# When does a +U correction push a level away from half filling?

**Nomvula:** Two self-consistency runs on a model orbital, two outcomes. In panel (a) the blue staircase climbs to a nearly full level, while the orange one settles at half filling. I blame the starting points. Start orange at 0.55, like blue, and it will fill too.

**Teemu:** I say the width decides. Both runs have the same bare level, centred on the Fermi energy $E_F$, and the same simplified DFT+U shift in the fully localized limit (FLL), $(U-J)(\tfrac12-f)$. Here $f$ is the occupation and $U-J$ the repulsion between equal spins in different orbitals. Only the Lorentzian half-width $\Gamma$ and the start differ.

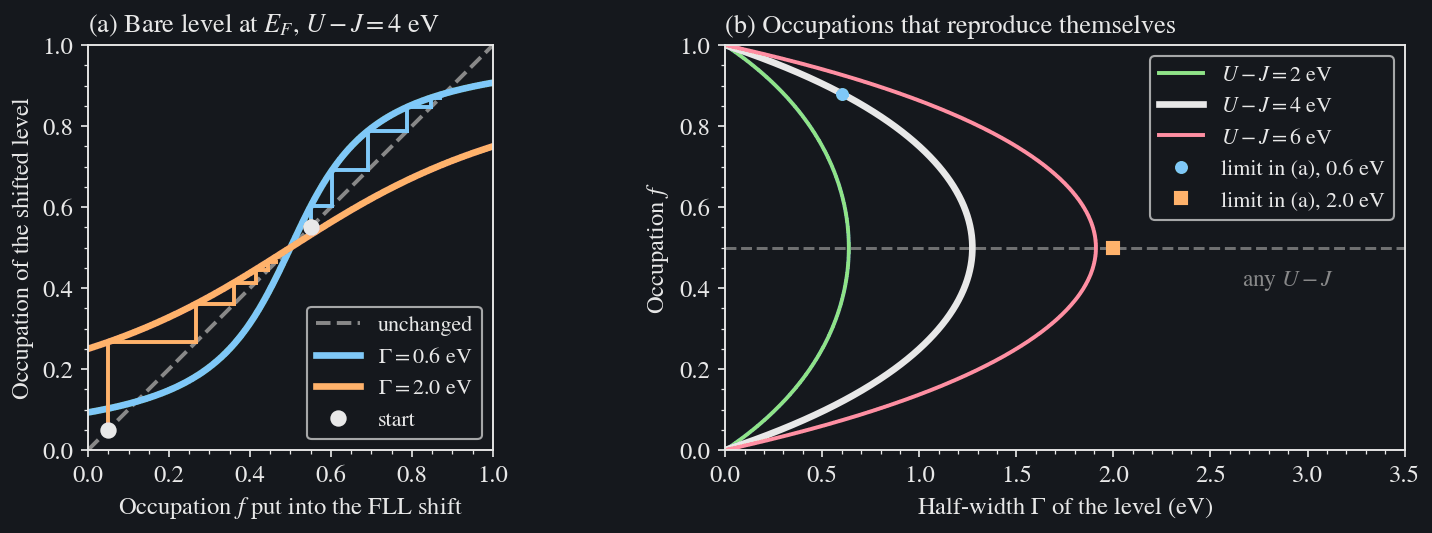

**Nomvula:** Then show me that the start doesn't matter.

**Teemu:** Count where the orange curve meets the dashed diagonal. There is one crossing. To its right orange lies below the diagonal, so a run from 0.55 steps back down.

**Nomvula:** And blue crosses three times. So there the start does matter, but only for choosing between the nearly full and the nearly empty end. The width decides whether there is a choice at all. How wide is too wide?

**Teemu:** Compare slopes at the middle crossing. Add a little occupation $\delta f$ and the level sinks by $(U-J)\,\delta f$. The density of states at the centre of a Lorentzian is $1/(\pi\Gamma)$, so the occupation that comes back is

$$\frac{U-J}{\pi\Gamma}\,\delta f .$$

If that factor exceeds 1, the deviation grows. The level therefore moves away from half filling only if $\Gamma<(U-J)/\pi$.

**Nomvula:** Those must be the tips of the arches in (b). The pink tip sits near 1.9 eV, and $6/\pi=1.91$. Does the scaling hold away from the tips?

**Teemu:** Test it. Go up from 0.5 eV to the green arch, from 1.0 eV to the white and from 1.5 eV to the pink. Compare the heights.

**Nomvula:** The same pair of occupations each time. And $\Gamma/(U-J)$ is one quarter in all three cases.

**Teemu:** Because the occupation depends only on the shift divided by the width. Double both energies and nothing changes. There is really one arch, stretched sideways.

**Nomvula:** Then I can do a case that isn't drawn. Take $U-J=5$ eV and $\Gamma=1.5$ eV. The limit is $5/\pi\approx1.59$ eV, so the level still leaves half filling, upwards or downwards in occupation depending on the start. For the two possible end points I rescale the width to the white arch: $1.5\times4/5=1.2$ eV. The heights there are about 0.63 and 0.37.

**Teemu:** And if hybridization broadens that level to 1.7 eV?

**Nomvula:** On the white arch's scale that is 1.36 eV, beyond its tip. Only the dashed line is left, and every start ends at half filling.